# The Kato inequality and the critical charge of the Chandrasekhar–Herbst operator

## 1. Premises

A spinless particle moves in $d$ dimensions, with $d\ge 2$ an integer, and is attracted by a point charge fixed at the origin. Its Hamiltonian is the Chandrasekhar–Herbst operator

$$H=\sqrt{\Delta^2+v^2p^2}-g\,\frac{\hbar v}{r}. \tag{1}$$

Here $r=|\mathbf r|$ and $p=|\mathbf p|$, while $\Delta\ge0$ is the rest energy, $v>0$ is a velocity and $g>0$ is a dimensionless coupling. We take the dispersion to hold at all momenta and the $1/r$ potential to hold at all distances, in each dimension $d$.

We use SI units and write $e_0$ for the elementary charge. A particle of mass $m$ and charge $-e_0$ near a charge $Ze_0$ in vacuum has $v=c$, $\Delta=mc^2$ and $g=Z\alpha$, where $\alpha=e_0^2/(4\pi\varepsilon_0\hbar c)$.

Put $\mathbf p=\hbar\mathbf k$ and use the unitary Fourier transform

$$\phi(\mathbf k)=(2\pi)^{-d/2}\int e^{-i\mathbf k\cdot\mathbf r}\,\psi(\mathbf r)\,d^dr .$$

The square root in (1) is defined as multiplication of $\phi$ by $\sqrt{\Delta^2+\hbar^2v^2k^2}$. To each state we assign three integrals:

$$N=\int|\phi|^2\,d^dk,\qquad T=\int k\,|\phi|^2\,d^dk,\qquad V=\int\frac{|\psi|^2}{r}\,d^dr. \tag{2}$$

A nonzero state is called *admissible* if $N$ and $T$ are finite. Its mean wave number is $\langle k\rangle=T/N$, and its energy is

$$E[\psi]=\frac1N\left(\int\sqrt{\Delta^2+\hbar^2v^2k^2}\;|\phi|^2\,d^dk-g\hbar v\,V\right). \tag{3}$$

Let $E_0$ be the infimum of $E[\psi]$ over admissible states. We call $H$ *bounded below* if $E_0>-\infty$.

> **Predict.** Compress a state by a factor $\lambda$ in every direction. With which powers of $\lambda$ do $T$ and $V$ grow? Can the rest energy decide whether $H$ is bounded below?

## 2. Scaling reduces the problem to one ratio

The compressed state is $\psi_\lambda(\mathbf r)=\lambda^{d/2}\psi(\lambda\mathbf r)$, with transform $\phi_\lambda(\mathbf k)=\lambda^{-d/2}\phi(\mathbf k/\lambda)$. A change of variables in (2) gives

$$N\to N,\qquad T\to\lambda T,\qquad V\to\lambda V .$$

Both $T$ and $V$ grow with the first power of $\lambda$, so the ratio $V/T$ is unchanged by compression.

For any $P\ge0$, squaring shows that $P\le\sqrt{\Delta^2+P^2}\le P+\Delta$. With $P=\hbar vk$, equation (3) therefore gives

$$\hbar v\langle k\rangle\left(1-g\frac VT\right)\le E[\psi]\le\Delta+\hbar v\langle k\rangle\left(1-g\frac VT\right). \tag{4}$$

Define the number $\kappa_d$ by

$$\frac1{\kappa_d}=\sup_{\psi\ \text{admissible}}\frac VT. \tag{5}$$

Sections 3 to 8 show that this supremum is finite and evaluate it. There are then two cases.

- If $g\le\kappa_d$, the bracket in (4) is non-negative for every admissible state. The left inequality gives $E_0\ge0$.
- If $g>\kappa_d$, the definition of a supremum supplies a state with $gV/T>1$. Compressing it keeps the negative bracket fixed and sends $\langle k\rangle$ to infinity. The right inequality gives $E_0=-\infty$.

Thus $\kappa_d$ is the critical coupling. It is independent of $\Delta$, because $\Delta$ does not appear in (5).

> **Predict.** To compare $V$ with $T$, we will write $V$ as a double integral over momenta. Which power of $|\mathbf k-\mathbf k'|$ must its kernel contain on dimensional grounds?

## 3. The Coulomb term in momentum space

The Fourier integral of $1/r$ has the dimension of length to the power $d-1$, so the kernel must be proportional to $|\mathbf k-\mathbf k'|^{-(d-1)}$. To find the constant we use Euler's integral

$$y^{-a}=\frac1{\Gamma(a)}\int_0^\infty\xi^{a-1}e^{-\xi y}\,d\xi,\qquad y>0,\quad\operatorname{Re}a>0. \tag{6}$$

With $y=r^2$ and $a=1/2$, it expresses $1/r$ as a superposition of Gaussians:

$$\frac1r=\frac1{\sqrt\pi}\int_0^\infty\xi^{-1/2}e^{-\xi r^2}\,d\xi .$$

Each Gaussian has the Fourier integral

$$\int e^{-\xi r^2-i\mathbf q\cdot\mathbf r}\,d^dr=\left(\frac\pi\xi\right)^{d/2}e^{-q^2/4\xi}.$$

Inserting the Fourier representations of $\psi^*$ and $\psi$, and writing $\mathbf q=\mathbf k-\mathbf k'$, we obtain

$$\int e^{-\xi r^2}|\psi|^2\,d^dr=\frac{(\pi/\xi)^{d/2}}{(2\pi)^d}\iint\phi^*(\mathbf k)\,\phi(\mathbf k')\,e^{-q^2/4\xi}\,d^dk\,d^dk' .$$

The remaining integral over $\xi$ takes the form (6) when $1/\xi$ is used as the variable:

$$\int_0^\infty\xi^{-(d+1)/2}e^{-q^2/4\xi}\,d\xi=\Gamma\!\left(\frac{d-1}2\right)\left(\frac2q\right)^{d-1}.$$

It converges because $d>1$. Collecting the factors $\pi^{-1/2}$, $\pi^{d/2}$, $(2\pi)^{-d}$ and $2^{d-1}$ gives

$$V=C_d\iint\frac{\phi^*(\mathbf k)\,\phi(\mathbf k')}{|\mathbf k-\mathbf k'|^{d-1}}\,d^dk\,d^dk',\qquad C_d=\frac{\Gamma\!\left(\frac{d-1}2\right)}{2\pi^{(d+1)/2}}. \tag{7}$$

In particular, $C_2=1/(2\pi)$ and $C_3=1/(2\pi^2)$.

By Fubini's theorem, the exchange of integrations is allowed if the double integral in (7) converges with $|\phi|$ in place of $\phi$. Sections 4 to 7 bound that positive integral for every admissible state, which supplies the justification.

> **Predict.** Compression multiplies all wave numbers by the same factor. Which variable turns this multiplication into a shift? What form should the kernel take in that variable?

## 4. Logarithmic momentum

A logarithm turns multiplication into a shift, so the kernel should depend on a difference of logarithms. Choose any reference wave number $k_0>0$ and write

$$\mathbf k=k_0e^t\,\mathbf n,\qquad d^dk=k^d\,dt\,d\Omega,$$

where $t$ is real, $\mathbf n$ is a unit vector and $d\Omega$ is the surface element of the unit sphere. Define a new amplitude $u$ by

$$\phi(\mathbf k)=k^{-(d+1)/2}\,u(t,\mathbf n). \tag{8}$$

This power of $k$ cancels the weight in $T$, leaving

$$T=\iint|u|^2\,dt\,d\Omega,\qquad N=\iint\frac{|u|^2}{k_0e^t}\,dt\,d\Omega. \tag{9}$$

The distance between two momenta factorises as

$$|\mathbf k-\mathbf k'|^2=k^2+k'^2-2kk'\,\mathbf n\cdot\mathbf n'=kk'\left[2\cosh(t-t')-2\,\mathbf n\cdot\mathbf n'\right].$$

The denominator of (7) therefore contributes $(kk')^{-(d-1)/2}$. The volume elements and the two factors (8) together contribute $(kk')^{d-(d+1)/2}=(kk')^{(d-1)/2}$. These powers cancel, and

$$V=\int J(t-t',\mathbf n\cdot\mathbf n')\,u^*(t,\mathbf n)\,u(t',\mathbf n')\,dt\,dt'\,d\Omega\,d\Omega', \tag{10}$$

with the positive kernel

$$J(\tau,\mathbf n\cdot\mathbf n')=\frac{C_d}{\left[2\cosh\tau-2\,\mathbf n\cdot\mathbf n'\right]^{(d-1)/2}}.$$

> **Predict.** The kernel is positive and invariant under rotations. At fixed $T$, can a varying phase or an angular dependence of $u$ raise $V$ above what isotropic, non-negative amplitudes achieve?

## 5. Removing the angles

Neither can, as the Cauchy–Schwarz inequality shows. Define

$$w(t)=\left(\int|u(t,\mathbf n)|^2\,d\Omega\right)^{1/2},\qquad G(\tau)=\int J(\tau,\mathbf n\cdot\mathbf n')\,d\Omega'. \tag{11}$$

Rotational invariance makes $G$ independent of $\mathbf n$. It is positive and even, and it is finite for $\tau\ne0$. By (9), $T=\int w^2\,dt$.

Fix $t\ne t'$, and abbreviate $u=u(t,\mathbf n)$ and $u'=u(t',\mathbf n')$. The Cauchy–Schwarz inequality for the positive measure $J\,d\Omega\,d\Omega'$ reads

$$\iint J\,|u|\,|u'|\,d\Omega\,d\Omega'\le\left(\iint J\,|u|^2\,d\Omega\,d\Omega'\right)^{1/2}\left(\iint J\,|u'|^2\,d\Omega\,d\Omega'\right)^{1/2}.$$

In the first bracket, integration over $\mathbf n'$ and then over $\mathbf n$ gives $G(t-t')\,w(t)^2$. In the second, the opposite order gives $G(t-t')\,w(t')^2$. The line $t=t'$ has measure zero, so integrating over $t$ and $t'$ yields

$$V\le\iint G(t-t')\,w(t)\,w(t')\,dt\,dt'. \tag{12}$$

Equality holds when $u$ is non-negative and independent of direction. Replacing any $u$ by the isotropic, non-negative amplitude with the same $w$ thus preserves $T$ and does not lower $V$.

> **Predict.** The right side of (12) contains a convolution. Which transform diagonalises it, and where does the transform of a positive, even kernel have its maximum?

## 6. The Mellin transform

A Fourier transform in $t$ diagonalises the convolution. In terms of $k$ it is a Mellin transform:

$$\hat w(s)=\frac1{\sqrt{2\pi}}\int_{-\infty}^\infty e^{-ist}\,w\,dt=\frac1{\sqrt{2\pi}}\int_0^\infty\left(\frac k{k_0}\right)^{-is}w\,\frac{dk}k .$$

Define the multiplier

$$M(s)=\int_{-\infty}^\infty G(\tau)\,e^{-is\tau}\,d\tau=\int_{-\infty}^\infty G(\tau)\cos(s\tau)\,d\tau, \tag{13}$$

where the second form follows because $G$ is even.

The convolution theorem and Plancherel's theorem apply if $w$ is square integrable and $G$ is integrable. The first condition is the finiteness of $T$, and the second is the finiteness of $M(0)$, which Section 7 establishes. The two theorems give

$$T=\int|\hat w(s)|^2\,ds,\qquad V\le\int M(s)\,|\hat w(s)|^2\,ds. \tag{14}$$

Since $G$ is positive,

$$M(0)-M(s)=\int G(\tau)\,[1-\cos(s\tau)]\,d\tau>0\qquad\text{for }s\ne0 .$$

The maximum therefore lies at $s=0$. A nonzero square-integrable function $\hat w$ cannot be concentrated at that single point, so every admissible state obeys

$$V<M(0)\,T. \tag{15}$$

> **Predict.** Together, the integrals over $\tau$ and $\mathbf n'$ in $M(s)$ form one $d$-dimensional integral of a product of two powers. Which formula already used turns it into a Gaussian integral?

## 7. Evaluating the multiplier

Euler's integral (6) does so when applied to each power. First set $\mathbf q=e^\tau\mathbf n'$, so that

$$d\tau\,d\Omega'=q^{-d}\,d^dq,\qquad 2\cosh\tau-2\,\mathbf n\cdot\mathbf n'=\frac{|\mathbf n-\mathbf q|^2}q,\qquad e^{-is\tau}=q^{-is}.$$

Equations (11) and (13) become $M(s)=C_d\,I$, where

$$I=\int\frac{d^dq}{|\mathbf n-\mathbf q|^{2a}\,q^{2b}},\qquad a=\frac{d-1}2,\qquad b=\frac{d+1}4+\frac{is}2 .$$

Apply (6) to the first power with a parameter $\xi$ and to the second with a parameter $\zeta$. Because $|\mathbf n|=1$, completing the square in the exponent gives

$$\xi\,|\mathbf n-\mathbf q|^2+\zeta q^2=(\xi+\zeta)\left|\mathbf q-\frac{\xi\,\mathbf n}{\xi+\zeta}\right|^2+\frac{\xi\zeta}{\xi+\zeta}.$$

The Gaussian integral over $\mathbf q$ then leaves

$$I=\frac{\pi^{d/2}}{\Gamma(a)\Gamma(b)}\int_0^\infty\!\!\int_0^\infty\frac{\xi^{a-1}\zeta^{b-1}}{(\xi+\zeta)^{d/2}}\,e^{-\xi\zeta/(\xi+\zeta)}\,d\xi\,d\zeta .$$

Substitute $\xi=\rho z$ and $\zeta=\rho(1-z)$, with $0<z<1$ and Jacobian $\rho$. The integral over $\rho$ is once more of the form (6):

$$\int_0^\infty\rho^{a+b-d/2-1}e^{-\rho z(1-z)}\,d\rho=\Gamma\!\left(a+b-\tfrac d2\right)[z(1-z)]^{d/2-a-b}.$$

Multiplying by the remaining factor $z^{a-1}(1-z)^{b-1}$ produces a beta integral,

$$\int_0^1z^{d/2-b-1}(1-z)^{d/2-a-1}\,dz=\frac{\Gamma\!\left(\frac d2-b\right)\Gamma\!\left(\frac d2-a\right)}{\Gamma(d-a-b)}.$$

Hence

$$I=\pi^{d/2}\,\frac{\Gamma\!\left(a+b-\frac d2\right)\Gamma\!\left(\frac d2-b\right)\Gamma\!\left(\frac d2-a\right)}{\Gamma(a)\,\Gamma(b)\,\Gamma(d-a-b)}.$$

For our values of $a$ and $b$, the arguments are

$$a+b-\frac d2=\frac{d-1}4+\frac{is}2,\qquad\frac d2-b=\frac{d-1}4-\frac{is}2,$$

$$\frac d2-a=\frac12,\qquad d-a-b=\frac{d+1}4-\frac{is}2 .$$

All have positive real parts for $d\ge2$, so the integrals converge. At $s=0$ the integrands are positive, and Tonelli's theorem permits the exchanges of order. At other $s$ the integrands have the same absolute values as at $s=0$, and Fubini's theorem permits them.

The prefactor simplifies to $C_d\,\pi^{d/2}\,\Gamma(1/2)/\Gamma(a)=1/2$. The other gamma functions form complex-conjugate pairs, so

$$M(s)=\frac12\left|\frac{\Gamma\!\left(\frac{d-1}4+\frac{is}2\right)}{\Gamma\!\left(\frac{d+1}4+\frac{is}2\right)}\right|^2. \tag{16}$$

In particular $M(0)$ is finite, which completes the justifications needed in Sections 3 and 6.

> **Predict.** What does (16) give for $d=3$ and $s=0$? Can you obtain the same number by integrating the kernel directly?

With $\Gamma(1/2)=\sqrt\pi$ and $\Gamma(1)=1$, equation (16) gives $M(0)=\pi/2$. For the direct route, put $\mu=\mathbf n\cdot\mathbf n'$ in (11):

$$G(\tau)=\frac1\pi\int_{-1}^1\frac{d\mu}{2\cosh\tau-2\mu}=\frac1\pi\ln\coth\frac{|\tau|}2=\frac2\pi\sum_{j=0}^\infty\frac{e^{-(2j+1)|\tau|}}{2j+1}.$$

The terms are positive and may be integrated one by one. The result is $(4/\pi)\sum_j(2j+1)^{-2}=(4/\pi)(\pi^2/8)=\pi/2$, in agreement with (16).

> **Predict.** By (15), no admissible state reaches $V/T=M(0)$. To approach this value, should $w(t)$ be narrow or broad?

## 8. The constant is sharp

It should be broad, because (14) calls for $\hat w$ to be concentrated near $s=0$. Take an isotropic, non-negative amplitude with

$$w(t)=A\,e^{-t^2/4\sigma^2},\qquad A>0,\quad\sigma>0. \tag{17}$$

The Gaussian integrals in (9) give

$$T=\sqrt{2\pi}\,\sigma A^2,\qquad N=\frac T{k_0}\,e^{\sigma^2/2},\qquad\langle k\rangle=k_0\,e^{-\sigma^2/2}.$$

The state is thus admissible for every finite $\sigma$. At fixed $\sigma$, the choice of $k_0$ gives $\langle k\rangle$ any positive value.

For this state (12) is an equality. Put $t'=t-\tau$ and use $t^2+(t-\tau)^2=2(t-\tau/2)^2+\tau^2/2$ to find

$$\int w(t)\,w(t-\tau)\,dt=T\,e^{-\tau^2/8\sigma^2}.$$

The Mellin transform of (17) is $\hat w(s)=\sqrt2\,\sigma A\,e^{-\sigma^2s^2}$. Equations (12) and (14) therefore give two forms of the ratio $R(\sigma)=V/T$:

$$R(\sigma)=\int_{-\infty}^\infty G(\tau)\,e^{-\tau^2/8\sigma^2}\,d\tau=\sigma\sqrt{\frac2\pi}\int_{-\infty}^\infty M(s)\,e^{-2\sigma^2s^2}\,ds. \tag{18}$$

As $\sigma$ grows, the factor $e^{-\tau^2/8\sigma^2}$ increases towards 1 at each $\tau\ne0$. Since $G$ is positive, the monotone convergence theorem gives $R(\sigma)\to M(0)$. Together with (15), this proves that the supremum in (5) equals $M(0)$, so

$$\boxed{\;\kappa_d=2\,\frac{\Gamma\!\left(\frac{d+1}4\right)^2}{\Gamma\!\left(\frac{d-1}4\right)^2}\;} \tag{19}$$

The bound $\kappa_dV\le T$ is the **Kato inequality**. As a relation between expectation values in admissible states, it reads

$$\frac1r\le\frac1{\kappa_d}\,\frac{|\mathbf p|}\hbar,\qquad\text{and for }d=3,\qquad\frac1r\le\frac\pi2\,\frac{|\mathbf p|}\hbar. \tag{20}$$

Any smaller constant on the right is violated by the states (17) with sufficiently large $\sigma$.

By Section 2, **$H$ is bounded below if and only if $g\le\kappa_d$.** For a point charge in three-dimensional vacuum the condition is $Z\alpha\le2/\pi$. The critical charge number is $2/(\pi\alpha)$ = 87.24, so an integer $Z$ must not exceed 87.

In two dimensions, the reflection formula $\Gamma(1/4)\,\Gamma(3/4)=\pi\sqrt2$ gives

$$\kappa_2=2\,\frac{\Gamma(3/4)^2}{\Gamma(1/4)^2}=\frac{4\pi^2}{\Gamma(1/4)^4},$$

whose value is 0.2285, compared with $\kappa_3=2/\pi$ = 0.6366.

> **Predict.** For $g\le\kappa_d$, the fraction $\eta=g/\kappa_d$ of $vp$ suffices to offset the attraction. What is the largest constant that can be added to $\eta vp$ without exceeding $\sqrt{\Delta^2+v^2p^2}$ at any momentum?

## 9. Bounds on the lowest energy

The constant is $\Delta\sqrt{1-\eta^2}$. For $0\le\eta\le1$ and $P\ge0$, expanding the squares verifies the identity

$$\Delta^2+P^2-\left(\eta P+\sqrt{1-\eta^2}\,\Delta\right)^2=\left(\sqrt{1-\eta^2}\,P-\eta\Delta\right)^2 .$$

Its right side is non-negative, and therefore

$$\sqrt{\Delta^2+P^2}\ge\eta P+\Delta\sqrt{1-\eta^2}. \tag{21}$$

For $\eta<1$, equality holds at $P=\eta\Delta/\sqrt{1-\eta^2}$. For $\eta=1$, the difference of the two sides tends to zero as $P\to\infty$. No larger constant is possible in either case.

Insert (21) into (3), with $P=\hbar vk$ and $\eta=g/\kappa_d$:

$$E[\psi]\ge\Delta\sqrt{1-\frac{g^2}{\kappa_d^2}}+\frac{g\hbar v}N\left(\frac T{\kappa_d}-V\right).$$

The last bracket is non-negative by the Kato inequality. Taking the infimum gives the **Herbst bound**

$$\boxed{\;E_0\ge\Delta\sqrt{1-\frac{g^2}{\kappa_d^2}}\qquad(g\le\kappa_d)\;} \tag{22}$$

For a point charge in three-dimensional vacuum this is

$$E_0\ge mc^2\sqrt{1-\left(\frac{\pi Z\alpha}2\right)^2}.$$

At $g=\kappa_d$ the infimum is still non-negative, while for every larger coupling it is $-\infty$. The loss of the lower bound is thus a jump.

> **Predict.** Equation (22) leaves open whether the attraction lowers $E_0$ below $\Delta$ at all. What kind of calculation would show that it does?

A trial state gives an upper bound on the infimum. Take $\psi=e^{-\beta r}$ with $\beta>0$, for which $|\nabla\psi|=\beta\psi$ and hence $\langle k^2\rangle=\beta^2$. The Cauchy–Schwarz inequality gives

$$\langle k\rangle\le\beta,\qquad\left\langle\sqrt{\Delta^2+\hbar^2v^2k^2}\right\rangle\le\sqrt{\Delta^2+\hbar^2v^2\beta^2}.$$

The first relation shows that the state is admissible. Its Coulomb term is

$$\frac VN=\frac{\int_0^\infty r^{d-2}e^{-2\beta r}\,dr}{\int_0^\infty r^{d-1}e^{-2\beta r}\,dr}=\frac{2\beta}{d-1}.$$

Applied to this state, (15) gives $2\beta/(d-1)<\beta/\kappa_d$, or $\kappa_d<(d-1)/2$. Consequently $\eta'=2g/(d-1)$ is less than 1 whenever $g\le\kappa_d$.

With $P=\hbar v\beta$, the trial energy is at most $\sqrt{\Delta^2+P^2}-\eta'P$. By (21) and its condition for equality, the infimum of this expression over $P>0$ is $\Delta\sqrt{1-\eta'^2}$. Under the premises of Section 1, and for $0<g\le\kappa_d$, we have therefore proved

$$\Delta\sqrt{1-\frac{g^2}{\kappa_d^2}}\le E_0\le\Delta\sqrt{1-\frac{4g^2}{(d-1)^2}}. \tag{23}$$

For $\Delta>0$, every such coupling lowers $E_0$ below the rest energy. For the purely linear dispersion, $\Delta=0$, both bounds vanish and $E_0=0$ up to and including the critical coupling.

The Herbst bound is compared in the figure with the trial-state upper bound in (23) for $d=2$ and $d=3$, as functions of $\eta=g/\kappa_d$ at fixed $\Delta>0$. In this variable the lower bound is the same in every dimension, and $E_0$ lies between it and the upper curve for the given $d$. The bounds meet at the rest energy as $\eta\to0$ and separate as the coupling grows: at $\eta=1$ the lower bound reaches zero, while the upper bound on $E_0/\Delta$ is still 0.889 for $d=2$ and 0.771 for $d=3$.

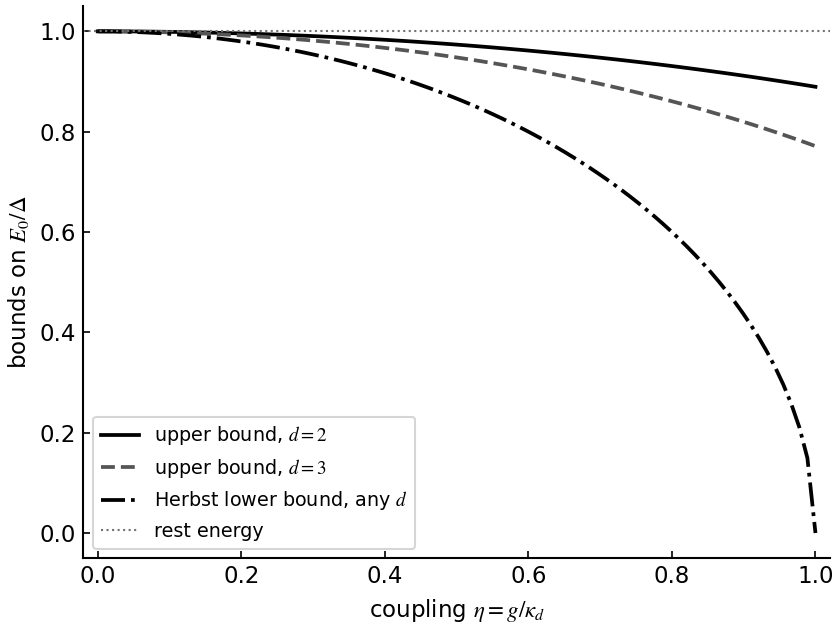

## 10. Numerical illustration: a two-dimensional channel

Consider a model channel in which a carrier of charge $-e_0$ occupies a single band with energy $\sqrt{\Delta^2+\hbar^2v^2k^2}$. This dispersion approaches the linear form $\hbar vk$ at large $k$. A point charge $Ze_0$ lies in the plane of the channel, and the whole of the screening is assigned to a uniform surrounding dielectric of relative permittivity $\varepsilon_r$.

The assumed parameters are $v$ = 10⁶ m/s, $\Delta$ = 50 meV and $\varepsilon_r$ = 12, and the results below belong to this model. The potential energy is $-Ze_0^2/(4\pi\varepsilon_0\varepsilon_rr)$. Comparison with (1) gives

$$g=\frac{Ze_0^2}{4\pi\varepsilon_0\varepsilon_r\hbar v}=\frac{Z\alpha c}{\varepsilon_rv},$$

which equals 0.182 for $Z=1$ and 0.365 for $Z=2$.

> **Predict.** Both couplings are below $2/\pi$. Is the energy in the channel bounded below for both charges?

It is bounded below for $Z=1$ and unbounded for $Z=2$, because the threshold in the plane is $\kappa_2$ = 0.2285. The critical charge number of the model is $\kappa_2\varepsilon_rv/(\alpha c)$ = 1.25.

**Single charge.** Here $g/\kappa_2$ = 0.798. Equation (23) with $d=2$ places $E_0$ between 30.1 meV and 46.6 meV. The binding energy $\Delta-E_0$ thus lies between 3.44 meV and 19.9 meV.

**Double charge.** The states (17) exhibit the collapse. By (4), such a state has energy tending to $-\infty$ under compression if $gR(\sigma)>1$, that is, if $g>1/R(\sigma)$. Evaluating the second form of (18), with the multiplier (16) for $d=2$, gives the following values.

| $\sigma$ | $R(\sigma)$ | $1/R(\sigma)$ | $gR(\sigma)$ for $Z=2$ |
|---|---|---|---|
| 0.5 | 2.10 | 0.476 | 0.767 |
| 1 | 2.99 | 0.334 | 1.09 |
| 2 | 3.75 | 0.267 | 1.37 |
| 4 | 4.16 | 0.240 | 1.52 |
| limit $\sigma\to\infty$ | 4.38 | 0.228 | 1.60 |

The narrowest profile in the table has $gR<1$, so its energy stays positive under any compression. The three broader profiles have $gR>1$.

For $\sigma$ = 2, the upper bound in (4) becomes

$$E[\psi]\le\Delta-S\,\langle k\rangle,\qquad S=\hbar v\,(gR-1),$$

with $S$ = 241 meV nm. The energy is therefore negative once $\langle k\rangle$ exceeds $\Delta/S$ = 0.208 nm⁻¹. Each further increase of $\langle k\rangle$ by 1 nm⁻¹ lowers the bound by 241 meV, without limit.

> **Predict.** Which change restores a lower bound for the double charge: a larger rest energy or a larger permittivity?

A larger $\Delta$ shifts the upper bound by a constant and leaves its slope unchanged, so the collapse persists. A larger permittivity reduces $g$. At the assumed velocity, the model with $Z=2$ is bounded below if and only if $\varepsilon_r\ge2\alpha c/(\kappa_2v)$ = 19.2.